Curl condition and residual coupling of quasi-diabatic states

Premises and conventions

Let x = (x_1, x_2, …) be nuclear coordinates and ∂_a = ∂/∂x_a. A finite set of N real orthonormal electronic states |I(x)⟩ spans a subspace with projector P(x). The states are twice continuously differentiable on the domain considered, which is a ball centred at x = 0. Brackets denote integration over electronic coordinates. The derivative couplings are

(d_a)_IJ = ⟨I|∂_a J⟩.

Differentiating ⟨I|J⟩ = δ_IJ gives ⟨∂_a I|J⟩ + ⟨I|∂_a J⟩ = 0. Since the states are real, d_a is antisymmetric.

The set may consist of adiabatic states, but the derivation uses no eigenvalue equation. A strictly diabatic set is a basis of the same subspace whose couplings within the subspace all vanish.

1. Rotation of the states

Let U(x) be a real orthogonal N × N matrix and define |J̃⟩ = Σ_I |I⟩ U_IJ. The product rule gives

|∂_a J̃⟩ = Σ_K ( |∂_a K⟩ U_KJ + |K⟩ ∂_a U_KJ ).

Projection on ⟨Ĩ| yields

d̃_a = Uᵀ d_a U + Uᵀ ∂_a U.   (1)

Multiplication by U shows that d̃_a = 0 is equivalent to

∂_a U = −d_a U for every a.   (2)

2. The condition is necessary

Define D_a = ∂_a + d_a, acting on N-component columns. For a smooth column v,

D_a D_b v = ∂_a∂_b v + (∂_a d_b) v + d_b ∂_a v + d_a ∂_b v + d_a d_b v.

Subtracting the expression with a and b exchanged removes all derivatives of v:

[D_a, D_b] = F_ab,  F_ab = ∂_a d_b − ∂_b d_a + [d_a, d_b].   (3)

Equation (1) also reads U d̃_a = d_a U + ∂_a U, so D_a(Uv) = U(∂_a + d̃_a)v. Applying this twice and antisymmetrising gives F_ab U = U F̃_ab, or

F̃_ab = Uᵀ F_ab U.   (4)

If all d̃_a vanish, then F̃_ab = 0, and (4) gives F_ab = 0. This is the curl condition.

3. The condition is sufficient on the ball

Suppose F_ab = 0 for all a and b. For each x, solve along the ray tx, 0 ≤ t ≤ 1,

dV/dt = −[Σ_a x_a d_a(tx)] V,  V(0) = 1,

and set U(x) = V(1). Because the bracket is antisymmetric, VᵀV is constant, so U is orthogonal. Rescaling t shows that V(t) = U(tx). Hence W_a = D_a U satisfies Σ_a x_a W_a = 0.

Apply D_b to this sum. Since ∂_b x_a = δ_ab and D_b D_a U = D_a D_b U when F_ab = 0,

W_b + Σ_a x_a D_a W_b = 0.

Evaluated at tx, this becomes

d[t W_b(tx)]/dt = −[Σ_a x_a d_a(tx)] [t W_b(tx)].

The quantity t W_b vanishes at t = 0. Uniqueness of the solution of this linear equation makes it zero for all t, and continuity gives W_b = 0 at the origin as well. Thus (2) holds, and strictly diabatic states exist on the ball if and only if F_ab = 0 there.

4. What the truncated space leaves over

Differentiating the coupling itself gives

∂_a (d_b)_IJ = ⟨∂_a I|∂_b J⟩ + ⟨I|∂_a∂_b J⟩.

The second term cancels on antisymmetrisation:

(∂_a d_b − ∂_b d_a)_IJ = ⟨∂_a I|∂_b J⟩ − ⟨∂_b I|∂_a J⟩.

Insert 1 = P + Q between the derivatives, where Q projects on the outside space. For K inside, ⟨∂_a I|K⟩ = −(d_a)_IK, so the P part equals −[d_a, d_b]_IJ. It cancels the commutator in (3), leaving

(F_ab)_IJ = ⟨∂_a I|Q|∂_b J⟩ − ⟨∂_b I|Q|∂_a J⟩.

With a complete, differentiable, real orthonormal set of outside states K, the same antisymmetry gives

(F_ab)_IJ = −Σ_(K outside) [ (d_a)_IK (d_b)_KJ − (d_b)_IK (d_a)_KJ ].   (5)

Three cases make (5) vanish. With one coordinate there is no pair a ≠ b. If the finite set spans the whole electronic space, Q = 0. The third case is cancellation with nonzero outside couplings. Suppose P depends on x through a single function s(x). From |J⟩ = P|J⟩ follows Q|∂_a J⟩ = Q(∂_a P)|J⟩ = (∂_a s) Q(dP/ds)|J⟩. Both terms of F_ab then carry the factor ∂_a s ∂_b s, and their difference is zero. The criterion is therefore that the antisymmetrised sum vanishes, which does not require each outside coupling to vanish.

5. Residual coupling of two states

For N = 2 write τ_a = (d_a)_12. Two antisymmetric 2 × 2 matrices commute, so (F_ab)_12 = ∂_a τ_b − ∂_b τ_a. Take

U = [[cos χ, −sin χ], [sin χ, cos χ]].

Then (1) becomes

τ̃_a = τ_a − ∂_a χ.   (6)

The curl of the gradient vanishes, so a smooth rotation cannot change the curl. For a frame smooth on a disc of radius r in two coordinates, Stokes' theorem gives

∮ τ̃·dl = Φ,  Φ = ∬ (F_xy)_12 dx dy.

The circumference is 2πr. Hence the largest tangential coupling on the circle obeys

max |τ̃_t| ≥ |Φ|/(2πr).   (7)

A constant reflection of the frame changes the sign of Φ and leaves this bound unchanged.

6. Illustration: a zinc dimer cation centre in an oxide channel

Consider a model Zn₂⁺ centre embedded in an oxide semiconductor channel. Three fixed orthonormal states span its electronic space: |L⟩ and |R⟩ place the mobile positive charge on the left and right zinc site, and |X⟩ places it on a bridge in the mid-plane. Two local displacements x = r cos φ and y = r sin φ couple the bridge to the left and right sites. In the order L, R, X the assumed Hamiltonian is

H = [[0, 0, gx], [0, 0, gy], [gx, gy, Δ]],

with assumed parameters Δ = 2 eV and g = 2 eV/Å. The circle considered has r = 0.4 Å.

Define θ by tan 2θ = 2gr/Δ, 0 ≤ θ < π/4. For r > 0 the eigenstates in ascending energy are

|1⟩ = cos θ (cos φ |L⟩ + sin φ |R⟩) − sin θ |X⟩,
|2⟩ = −sin φ |L⟩ + cos φ |R⟩,
|3⟩ = sin θ (cos φ |L⟩ + sin φ |R⟩) + cos θ |X⟩.

Their energies are E_1 = Δ − E_3, E_2 = 0 and E_3 = [Δ + √(Δ² + 4g²r²)]/2. States 1 and 2 form the retained space; state 3 lies outside.

Direct differentiation gives τ_r = 0 and τ_φ = −cos θ. The outside couplings that contribute are ⟨1|∂_r 3⟩ = dθ/dr and ⟨2|∂_φ 3⟩ = sin θ. With (d_φ)_32 = −sin θ, equation (5) yields

(F_rφ)_12 = sin θ dθ/dr,

which equals ∂_r τ_φ − ∂_φ τ_r. Integration over the disc gives

Φ = 2π(1 − cos θ).

Generalised Mulliken–Hush (GMH) states diagonalise, within the retained space, the dipole component along the charge-transfer axis. With the origin midway between the zinc sites, take this component as m diag(−1, 1, 0), m > 0, with no transition dipoles between L, R and X. Moving the origin adds a multiple of the identity and leaves the GMH states unchanged. The matrix elements are

μ_11 = −m cos²θ cos 2φ,  μ_22 = m cos 2φ,  μ_12 = m cos θ sin 2φ.

Under U the off-diagonal element is μ_12 cos 2χ + ½(μ_22 − μ_11) sin 2χ. Setting it to zero gives

tan 2χ = −k tan 2φ,  k = 2 cos θ/(1 + cos²θ).

Choose the continuous branch with χ = 0 at φ = 0. Equation (6) then gives the residual couplings

τ̃_φ = −cos θ + k/S,  τ̃_r = (dk/dr) sin 4φ/(4S),  S = cos²2φ + k² sin²2φ.

The GMH frame is smooth on the whole disc, including r = 0 where states 1 and 2 are degenerate. First, E_3 − E_2 ≥ Δ keeps the retained space smooth. Second, the squared difference of the two dipole eigenvalues, m²[(1 + cos²θ)² cos²2φ + 4 cos²θ sin²2φ], is positive. The bound (7) therefore applies.

Since 0 < k ≤ 1, k/S lies between k and 1/k. The tangential coupling τ̃_t = τ̃_φ/r thus ranges from

cos θ sin²θ/[r(1 + cos²θ)] at φ = 0

to

sin²θ/(2r cos θ) at φ = π/4.

For the stated parameters, 2gr/Δ = 0.800 and θ = 0.337 rad. The results are:

Flux Φ: 0.354
Lower bound on max |τ̃_t|: 0.141 Å⁻¹
Smallest GMH τ̃_t on the circle: 0.137 Å⁻¹
Largest GMH τ̃_t on the circle: 0.145 Å⁻¹

The choice χ = −φ gives τ̃_r = 0 and τ̃_φ = 1 − cos θ, which attains the lower bound. The largest tangential GMH coupling exceeds it by the factor (1 + cos θ)/(2 cos θ) = 1.030. Neither choice removes the flux: in this model the two retained states have no strictly diabatic basis on the disc.

The comparison of the GMH couplings with the bound (7) is extended here to circles of different radius r, with Δ = 2 eV and g = 2 eV/Å held fixed. The largest and smallest tangential GMH couplings on each circle enclose the bound, nearly coincide with it at small r and separate from it as r grows. All three curves rise from small values, pass through a maximum and then fall.

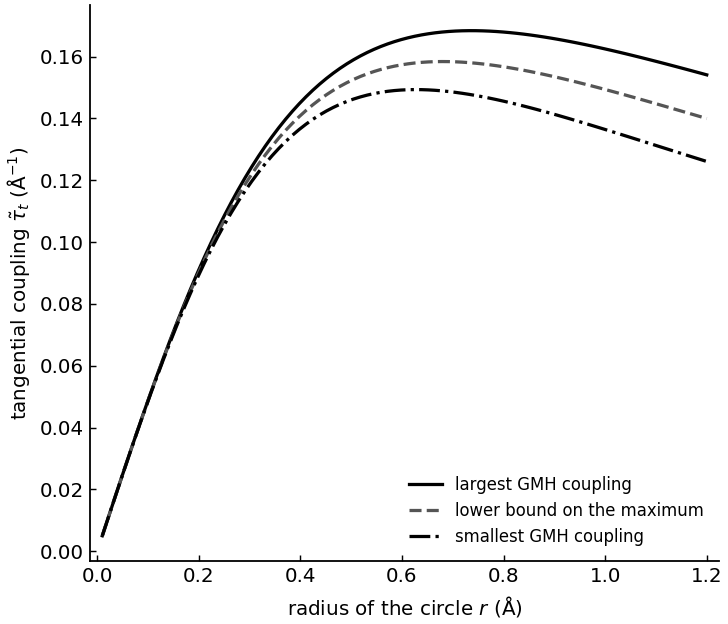

